# Charge-pumping current with trapezoidal gate pulses

A p-channel Si transistor with an n-type body has been under negative-bias stress and is measured at 400 K. The task is to find its interface-trap density $D_{it}$, counted per area and per energy and taken as uniform across the gap.

Source and drain are tied together at the body potential. The gate swings between a high level $V_H$, where electrons from the body accumulate at the interface, and a low level $V_L$, where holes from source and drain form the channel. The swing is $\Delta V_G=V_H-V_L$. The linear edges take the times $t_r$ (rising) and $t_f$ (falling) from level to level. $I_{cp}$ denotes the magnitude of the average body current.

| Quantity | Value | Status |
|---|---|---|
| $V_H$, $V_L$ | 1 V, −1 V | given |
| $t_r$, $t_f$ | 100 ns, 200 ns | given |
| Pulse frequency $f$ | 10⁵ s⁻¹ | given |
| Gate area $A$ | 10⁻⁶ cm² | given |
| Flat-band voltage $V_{FB}$ | 0.5 V | assumed |
| Threshold voltage $V_T$ | −0.4 V | assumed |
| Intrinsic density $n_i$ | 5 × 10¹² cm⁻³ | assumed |
| Thermal velocity $v_{th}$ | 10⁷ cm/s | assumed |
| Electron cross-section $\sigma_n$ | 2 × 10⁻¹⁵ cm² | assumed |
| Hole cross-section $\sigma_p$ | 5 × 10⁻¹⁶ cm² | assumed |

The Si band gap is $E_g=$ 1.12 eV, a compiled value for 300 K (Wing 2021). The model assumes the same gap at 400 K and places the intrinsic level $E_i$ at mid-gap.

Two readings are given for the exercise:

- **Reading 1**, with the edges in the table: $I_{cp}=$ 6.35 × 10⁻¹⁰ A.
- **Reading 2**, with both edges ten times longer: $I_{cp}=$ 3.81 × 10⁻¹⁰ A.

The frequency and gate levels are the same in both readings, and $D_{it}$ is taken as unchanged between them.

## Wrong attempt: the whole gap recombines

**This attempt is wrong. Its error is located below.**

1. At the high level, every trap in the gap captures an electron from the body.
2. At the low level, every trap in the gap captures a hole from the channel.
3. Each trap therefore carries one elementary charge $q$ per cycle, and the active energy window is $\Delta E=E_g$.
4. The current is

$$I_{cp}=q f A D_{it}E_g .$$

Reading 1 then gives $D_{it}=$ 3.54 × 10¹⁰ cm⁻² eV⁻¹.

## The symptom

The formula contains no edge time, so it predicts equal currents for the two readings. The readings differ. Put into the same formula, reading 2 gives $D_{it}=$ 2.12 × 10¹⁰ cm⁻² eV⁻¹. One unchanged interface has been assigned two densities, whose ratio is 1.67.

## The faulty lines

The fault is in lines 1 and 2, and line 3 inherits it. Line 2 assumes that every trap still holds its electron when the channel holes arrive, and line 1 assumes that every trap still holds its hole when the body electrons arrive. Between these two events the gate crosses the range from $V_{FB}$ to $V_T$, and a trap can emit its carrier during that time. An electron emitted to the conduction band returns to the body, and a hole emitted to the valence band returns to source and drain. Neither contributes to the net current.

## Mended derivation

**Premises.**

- For $V_G\ge V_{FB}$, electrons fill all traps. For $V_G\le V_T$, holes empty all traps. Both captures are complete and immediate.
- Between $V_T$ and $V_{FB}$, capture is neglected. A trap can emit the carrier it holds, at most once per edge.
- A trap with emission rate $e$ emits during a time $t$ if $et>1$, and keeps its carrier if $et<1$.
- Free carriers that are not trapped return to the contacts they came from.
- Carrier statistics are non-degenerate, the trap degeneracy factor is one, and $\sigma_n$, $\sigma_p$ and $v_{th}$ do not depend on trap energy.

**Step 1: emission times.** On the falling edge, $V_G=V_H-\Delta V_G\,t/t_f$. The time between the crossings of $V_{FB}$ and $V_T$ is available for electron emission. The rising edge gives the time for hole emission in the same way:

$$t_e=\frac{|V_{FB}-V_T|}{\Delta V_G}\,t_f,\qquad t_h=\frac{|V_{FB}-V_T|}{\Delta V_G}\,t_r .$$

For reading 1 these are 90 ns and 45 ns.

**Step 2: emission rates.** In equilibrium, electron capture balances electron emission:

$$\sigma_n v_{th}\,n\,(1-F)=e_nF .$$

Here $F=1/[1+e^{(E-E_F)/kT}]$ is the occupancy, $E_F$ is the Fermi level, and $n=n_ie^{(E_F-E_i)/kT}$. Since $(1-F)/F=e^{(E-E_F)/kT}$, the Fermi level cancels. The same balance for holes gives the second rate:

$$e_n=\sigma_n v_{th}n_i\,e^{(E-E_i)/kT},\qquad e_p=\sigma_p v_{th}n_i\,e^{-(E-E_i)/kT}.$$

**Step 3: window edges.** Setting $e_nt_e=1$ and $e_pt_h=1$ gives

$$E_e=E_i-kT\ln(\sigma_n v_{th}n_it_e),\qquad E_h=E_i+kT\ln(\sigma_p v_{th}n_it_h).$$

For reading 1, $E_e$ lies 0.162 eV above $E_i$ and $E_h$ lies 0.234 eV below it. Both levels are inside the gap.

**Step 4: charge per cycle.** With $E_h<E_e$, the traps fall into three groups.

| Trap energy | What happens in one cycle | Net charge |
|---|---|---|
| $E>E_e$ | takes an electron from the body and emits it back | 0 |
| $E_h<E<E_e$ | takes a body electron, then a channel hole | $q$ |
| $E<E_h$ | takes a channel hole and emits it back | 0 |

The charge per cycle is therefore $qAD_{it}(E_e-E_h)$.

**Step 5: current.** Subtracting the levels gives

$$\Delta E=E_e-E_h=-2kT\ln\!\left(v_{th}n_i\sqrt{\sigma_n\sigma_p\,t_et_h}\right).$$

Inserting the emission times and multiplying by $qfAD_{it}$ gives the result:

$$\boxed{I_{cp}=2qfAD_{it}kT\,\ln\!\left[\frac{\Delta V_G}{v_{th}n_i\sqrt{\sigma_n\sigma_p}\;|V_{FB}-V_T|\sqrt{t_rt_f}}\right]}$$

It holds under the premises above when $E_h<E_e$ and both levels lie in the gap. Because $D_{it}$ is counted per energy, $kT$ enters as an energy and is not divided by $q$.

## Check against both readings

Lengthening both edges tenfold multiplies $\sqrt{t_rt_f}$ by 10 and narrows the window by $2kT\ln 10$. The predicted current ratio does not contain $D_{it}$:

$$\frac{I_{cp,2}}{I_{cp,1}}=1-\frac{2kT\ln 10}{\Delta E_1}.$$

The prediction is 0.600, and the readings give 0.600.

| | Window $\Delta E$ (eV) | $D_{it}$, wrong (cm⁻² eV⁻¹) | $D_{it}$, mended (cm⁻² eV⁻¹) |
|---|---|---|---|
| Reading 1 | 0.396 | 3.54 × 10¹⁰ | 1.00 × 10¹¹ |
| Reading 2 | 0.238 | 2.12 × 10¹⁰ | 1.00 × 10¹¹ |

The mended densities agree within one percent, so the symptom is gone.

The mended and the full-gap formula are compared with both readings as a common factor $s$ multiplies the two edge times of reading 1. Each formula keeps the density it infers from reading 1, with the temperature fixed at 400 K, the frequency at 10⁵ s⁻¹ and the gate levels at 1 V and −1 V. Both match reading 1, but the full-gap line stays level and misses reading 2, while the mended curve falls with $\ln s$ and meets it within one percent.

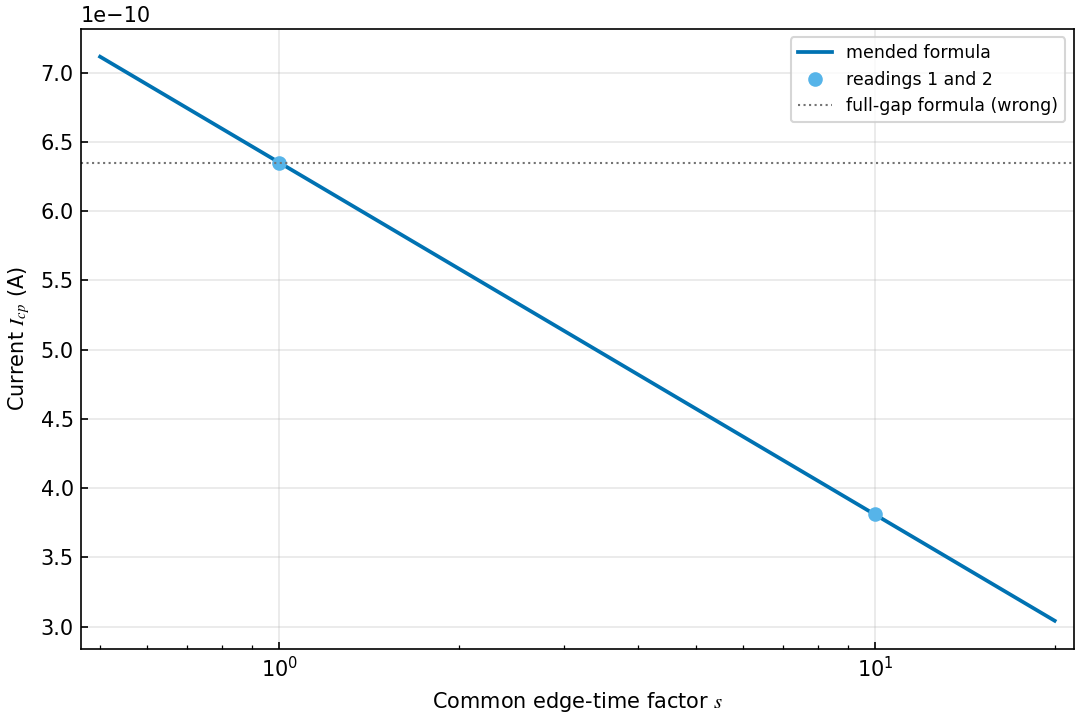

## Size of the error

For a given current, the inferred density is inversely proportional to the window. The full-gap formula therefore gives a density too small by the factor

$$\frac{D_{it}}{D_{it,\text{wrong}}}=\frac{E_g}{\Delta E}.$$

In this model the factor is 2.83 for reading 1, so the wrong attempt misses 64.6 % of the density. For reading 2 the factor rises to 4.71, because the slower edges leave a narrower window.

In the other direction, the full-gap formula overestimates the current for a known density. With the mended density from reading 1, it predicts 1.79 × 10⁻⁹ A, whereas the reading is 6.35 × 10⁻¹⁰ A.